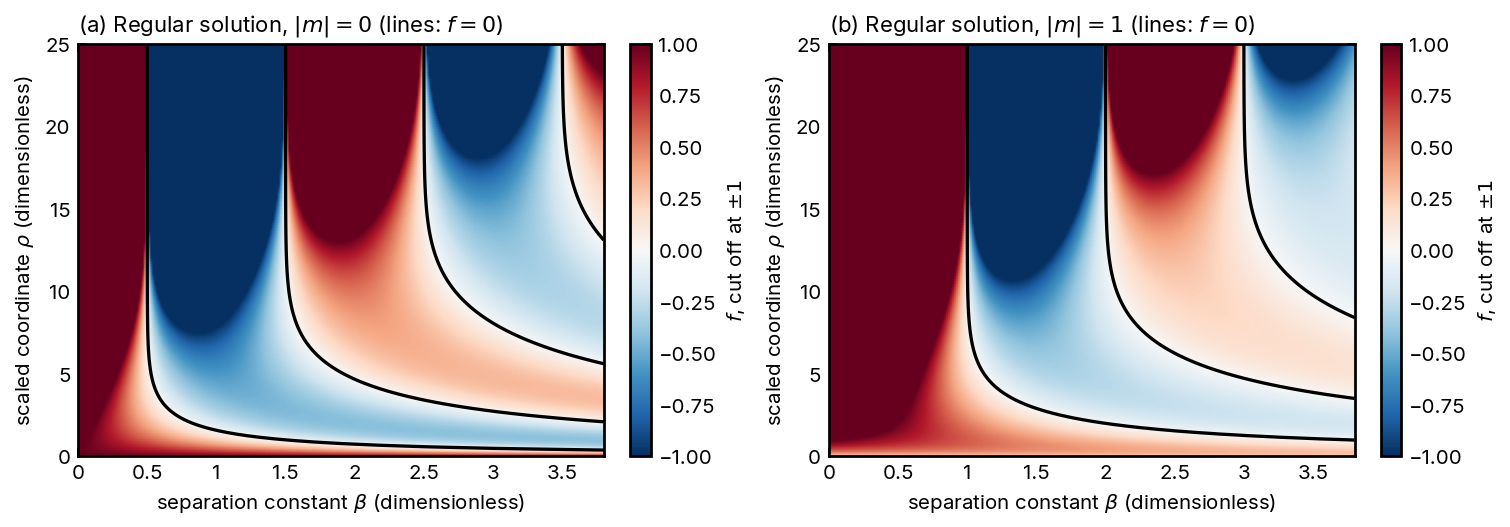

The colour maps can be used to estimate something that they don't show: how far a hydrogen atom's ground-state energy rises when the atom is squeezed.

Take a fixed nucleus and a nonrelativistic electron, and measure position by $\xi=r+z$ and $\eta=r-z$. The wave function then splits into a factor in $\xi$ and a factor in $\eta$. Both obey the same equation, whose solution regular on the $z$ axis is the plotted $f$. Its argument is $\rho=\kappa\xi$ or $\rho=\kappa\eta$, where $\kappa$ sets the energy, $E=-\kappa^2/2$ in atomic units. The two separation constants must satisfy $\beta_1+\beta_2=1/\kappa$.

Now enclose the atom in an impenetrable wall made of the surfaces $\xi=\xi_0$ and $\eta=\xi_0$. These are two paraboloids that face each other and form a lens-shaped cavity around the nucleus. Its tips lie at $z=\pm\xi_0/2$, and its rim is a circle of radius $\xi_0$. The wave function must vanish on the wall, so each factor needs a zero there. The black lines mark these zeros.

The ground state has $m=0$ and no node inside the cavity, which selects the leftmost black line in panel (a). By symmetry $\beta_1=\beta_2=\beta$, hence $\kappa=1/(2\beta)$. Each point $(\beta,\rho)$ on that line therefore describes one cavity and its energy:

$$
\xi_0=\frac{\rho}{\kappa}=2\beta\rho\ \text{bohr},\qquad E=-\frac{1}{8\beta^2}\ \text{hartree}\approx-\frac{3.4}{\beta^2}\ \text{eV}.
$$

Start at the top of the line, where the wall is far away. Read $\beta$ there and insert it: the result is the ground-state energy of the free atom. Follow the line downwards and it stays vertical for a long way, so bringing the wall closer costs almost nothing. On this stretch $\kappa\approx1$, and the height on the axis is simply $\xi_0$ in bohr. The place where the line visibly bends away thus tells you how large a cavity must be for the atom hardly to notice it.

Below the bend, the cost rises quickly. At $\beta=1$ the line has come down to $\rho\approx1.6$, which gives $\xi_0\approx3.2$ bohr. The tips of this cavity are about 1.6 bohr from the nucleus, and the energy is $-3.4$ eV. Compression has raised the ground state by about 10 eV, to the energy of the free atom's $n=2$ level.

The agreement with $n=2$ follows from the sum rule. In the free atom, $f$ must decay at large $\rho$, which for $m=0$ restricts $\beta$ to the values that the black lines approach at the top of panel (a). The lowest two of these add up to 2. In the cavity, $1+1$ gives the same sum, hence the same $\kappa$ and the same energy. The energy depends only on the total, while the wall decides which values of $\beta$ may enter it.